## Upset rate of a SiGe bipolar shift register in an inverse-square LET spectrum

### Problem

A model SiGe bipolar shift register is exposed to ions that all arrive along the normal to its surface. The linear energy transfer (LET) $L$ of an ion is its energy loss per unit path length divided by the mass density of the target, in MeV cm² mg⁻¹. The integral flux $F(>L)$ is the number of ions with LET above $L$ that cross unit area per unit time. It follows

$$F(>L)=\frac{A}{L^{2}},\qquad L>0 .$$

The cross-section $\sigma(L)$ is the expected number of upset events in the whole register per unit fluence of ions with LET $L$. It has the Weibull form with zero threshold,

$$\sigma(L)=\sigma_{\rm sat}\left[1-e^{-(L/W)^{s}}\right].$$

The italic $s$ is the dimensionless shape exponent, and the upright s is the second. The data are as follows.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Saturated cross-section of the register | $\sigma_{\rm sat}$ | 0.002 cm² | assumed |
| Weibull width | $W$ | 20 MeV cm² mg⁻¹ | assumed |
| Shape exponent | $s$ | 3 | assumed |
| Reference LET | $L_0$ | 10 MeV cm² mg⁻¹ | given |
| Integral flux above $L_0$ | $F(>L_0)$ | 2 × 10⁻⁶ cm⁻² s⁻¹ | given |
| Exposure time | $T$ | 2 × 10⁸ s | given |

The ions arrive independently at a constant mean rate. Each ion causes at most one upset event, and the register is restored at once after each event.

**(a)** Derive the upset rate $R$ in closed form and find the values of $s$ for which it is finite.

**(b)** Calculate $R$, the mean time between upset events, and the probability of at least one event during $T$. Find also the threshold $L_{\rm eq}$ of a step cross-section of height $\sigma_{\rm sat}$ that has the same rate.

**(c)** Find the fraction of the rate that comes from ions with LET below $L_1=$ 10 MeV cm² mg⁻¹.

**(d)** Find the logarithmic sensitivities of $R$ to $\sigma_{\rm sat}$, $W$ and $s$. By what factor does $R$ change if $s$ is lowered or raised by 0.3, with the other parameters fixed?

### Solution

#### (a) The closed rate

The flux of ions with LET between $L$ and $L+dL$ is

$$-\frac{dF}{dL}\,dL=\frac{2A}{L^{3}}\,dL .$$

The minus sign appears because $F$ counts the ions above $L$ and so decreases with $L$. Each such ion flux contributes $\sigma(L)$ times itself to the event rate, so

$$R=\int_0^\infty \sigma(L)\,\frac{2A}{L^{3}}\,dL .$$

Integration by parts moves the derivative from the flux to the cross-section:

$$R=\Big[-\sigma(L)F(>L)\Big]_0^\infty+\int_0^\infty F(>L)\,\frac{d\sigma}{dL}\,dL .$$

Take $s>2$ first. At the upper limit $\sigma F\le\sigma_{\rm sat}A/L^2$, which tends to zero. At the lower limit the inequality $1-e^{-y}\le y$ for $y\ge0$ gives

$$0\le\sigma(L)F(>L)\le\sigma_{\rm sat}\,A\,W^{-s}L^{s-2},$$

which also tends to zero. Both boundary terms vanish, and the remaining integral is

$$R=\int_0^\infty\frac{A}{L^2}\,\frac{d\sigma}{dL}\,dL .$$

Now set $u=(L/W)^s$. Then $L=Wu^{1/s}$ and $\sigma=\sigma_{\rm sat}(1-e^{-u})$, so that $d\sigma=\sigma_{\rm sat}e^{-u}du$. The substitution gives

$$R=\frac{\sigma_{\rm sat}A}{W^2}\int_0^\infty u^{-2/s}e^{-u}\,du .$$

The integral is Euler's gamma function $\Gamma(z)=\int_0^\infty u^{z-1}e^{-u}du$ with $z=1-2/s$. Hence

$$\boxed{R=\frac{\sigma_{\rm sat}A}{W^{2}}\,\Gamma\!\left(1-\frac{2}{s}\right),\qquad s>2.}$$

For $0<s\le2$ the rate diverges. The function $1-e^{-y}$ is concave and vanishes at $y=0$, so it lies above its chord on $0\le y\le1$: $1-e^{-y}\ge(1-e^{-1})y$. The ions with LET between $\varepsilon$ and $W$ therefore contribute at least

$$\frac{2(1-e^{-1})\,\sigma_{\rm sat}A}{W^{s}}\int_\varepsilon^W L^{s-3}\,dL .$$

As $\varepsilon\to0$, this integral grows as $\ln(W/\varepsilon)$ for $s=2$ and as $\varepsilon^{s-2}/(2-s)$ for $s<2$. The condition $s>2$ is thus both sufficient and necessary for a finite rate in this spectrum.

#### (b) The rate of the register

The flux constant follows from the reference point:

$A=F(>L_0)\,L_0^2$ = (2 × 10⁻⁶ cm⁻² s⁻¹)(10 MeV cm² mg⁻¹)² = 2.00 × 10⁻⁴ MeV² cm² mg⁻² s⁻¹.

For the assumed exponent, $1-2/s=1/3$ and $\Gamma(1/3)=$ 2.679. The rate is

$R$ = (0.002 cm²)(2.00 × 10⁻⁴ MeV² cm² mg⁻² s⁻¹) / (20 MeV cm² mg⁻¹)² × 2.679 = 2.68 × 10⁻⁹ s⁻¹.

In the units, the numerator carries MeV² cm⁴ mg⁻² s⁻¹ and the denominator MeV² cm⁴ mg⁻², which leaves s⁻¹.

Independent arrivals at a constant mean rate form a Poisson process. Each ion upsets the register independently of the others, so the upset events form a Poisson process too, with rate $R$. The mean time between events is

$1/R$ = 3.73 × 10⁸ s.

The expected number of events during the exposure is

$RT$ = (2.68 × 10⁻⁹ s⁻¹)(2 × 10⁸ s) = 0.536.

The Poisson probability of no event is $e^{-RT}$, so the probability of at least one event is

$P=1-e^{-RT}$ = 0.415.

A step cross-section that is zero below $L_{\rm eq}$ and $\sigma_{\rm sat}$ above it has the rate $\sigma_{\rm sat}F(>L_{\rm eq})=\sigma_{\rm sat}A/L_{\rm eq}^2$. Equating this to $R$ gives

$$L_{\rm eq}=\frac{W}{\sqrt{\Gamma(1-2/s)}} .$$

With the data, $L_{\rm eq}$ = (20 MeV cm² mg⁻¹)/√2.679 = 12.2 MeV cm² mg⁻¹. This lies below $W$. A step placed at $W$ itself would give the rate $\sigma_{\rm sat}A/W^2$ = 1.00 × 10⁻⁹ s⁻¹, which is smaller than $R$ by the factor $\Gamma(1/3)$.

#### (c) The share of low-LET ions

The integration by parts of part (a), stopped at $L_1$, leaves a boundary term:

$$R(<L_1)=-\sigma(L_1)F(>L_1)+\int_0^{L_1}\frac{A}{L^2}\,\frac{d\sigma}{dL}\,dL .$$

Let $u_1=(L_1/W)^s$, and let $\gamma(z,u_1)=\int_0^{u_1}u^{z-1}e^{-u}du$ be the lower incomplete gamma function. The same substitution as before turns the integral into $(\sigma_{\rm sat}A/W^2)\,\gamma(1-2/s,u_1)$. The boundary term is

$$\sigma(L_1)F(>L_1)=\frac{\sigma_{\rm sat}A}{W^2}\,u_1^{-2/s}\left(1-e^{-u_1}\right),$$

because $(W/L_1)^2=u_1^{-2/s}$. Division by $R$ gives the fraction

$$\phi=\frac{\gamma(1-2/s,\,u_1)-u_1^{-2/s}\left(1-e^{-u_1}\right)}{\Gamma(1-2/s)} .$$

Here $L_1/W$ = 0.500 and $u_1$ = 0.125, both dimensionless, and

$\phi$ = 0.368.

If the ions below $L_1$ were removed from the field, the rate would fall to

$(1-\phi)R$ = 1.69 × 10⁻⁹ s⁻¹.

A pair of bounds checks this fraction. For $s=3$ the rate per unit LET is

$$\sigma(L)\frac{2A}{L^3}=\frac{2\sigma_{\rm sat}A}{W^3}\,\frac{1-e^{-u}}{u},\qquad u=\left(\frac{L}{W}\right)^3 .$$

The factor $(1-e^{-u})/u$ is the average of $e^{-t}$ over $0<t<u$. It therefore decreases with $u$, from 1 at $u\to0$. Between zero and $L_1$ it stays between its value at $u_1$ and 1, so

$$\frac{1-e^{-u_1}}{u_1}\,\frac{2L_1/W}{\Gamma(1/3)}<\phi<\frac{2L_1/W}{\Gamma(1/3)} .$$

The bounds are 0.351 and 0.373, and the calculated fraction lies between them. The same argument shows where the low-LET share comes from: at $s=3$ the fall of the cross-section as $L^3$ cancels the rise of the differential flux as $L^{-3}$, and the rate per unit LET approaches a nonzero constant as $L\to0$.

#### (d) Sensitivity to the cross-section parameters

The logarithm of the closed rate, with each dimensional quantity divided by its unit, is

$$\ln R=\ln\sigma_{\rm sat}+\ln A-2\ln W+\ln\Gamma\!\left(1-\frac2s\right).$$

With $\psi(z)=d\ln\Gamma(z)/dz$, the digamma function, and $d(1-2/s)/ds=2/s^2$, the sensitivities are

$$\frac{\partial\ln R}{\partial\ln\sigma_{\rm sat}}=1,\qquad
\frac{\partial\ln R}{\partial\ln W}=-2,\qquad
\frac{\partial\ln R}{\partial\ln s}=\frac{2}{s}\,\psi\!\left(1-\frac2s\right).$$

For the register the last one equals −2.09. Its magnitude exceeds 2, so at these parameters a small relative error in the shape exponent shifts the rate more than an equal relative error in the width or in the saturated cross-section.

For a finite change of $s$ the prefactor $\sigma_{\rm sat}A/W^2$ cancels, and the ratio of the rates is

$$\frac{R(s')}{R(s)}=\frac{\Gamma(1-2/s')}{\Gamma(1-2/s)} .$$

- With $s'$ = 2.7 the rate is multiplied by 1.30, to 3.49 × 10⁻⁹ s⁻¹.
- With $s'$ = 3.3 the rate is multiplied by 0.841, to 2.25 × 10⁻⁹ s⁻¹.

The linear estimate of the relative change, $|\partial\ln R/\partial\ln s|$ times the relative change of $s$, is 0.209 in both directions. It understates the increase at the lower exponent and overstates the decrease at the higher one. The asymmetry follows from the gamma function, whose argument $1-2/s$ moves towards the pole at zero as $s$ falls towards 2.

How does the rate depart from its linear estimate as the shape exponent moves away from $s$ = 3? The plot shows the full ratio $R(s')/R(s)$ and the linear estimate against $s'$, with $\sigma_{\rm sat}$, $A$ and $W$ fixed; the vertical lines mark $s'$ = 2.7 and $s'$ = 3.3. The two curves touch at $s'=s$, and the full ratio lies above the straight line on both sides, with a gap that widens much faster towards low exponents.

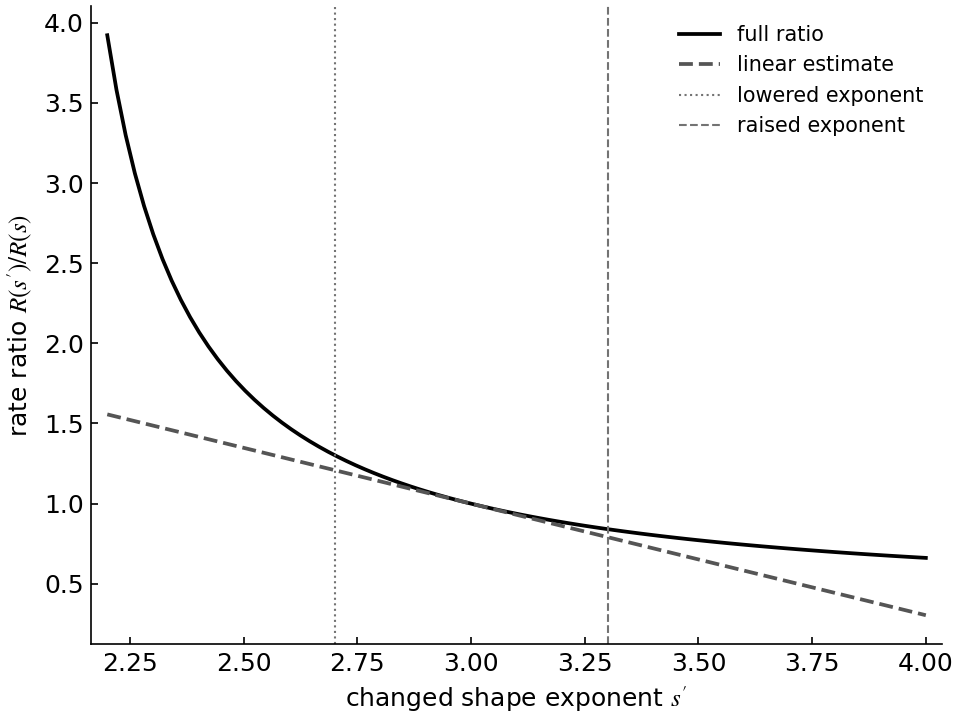

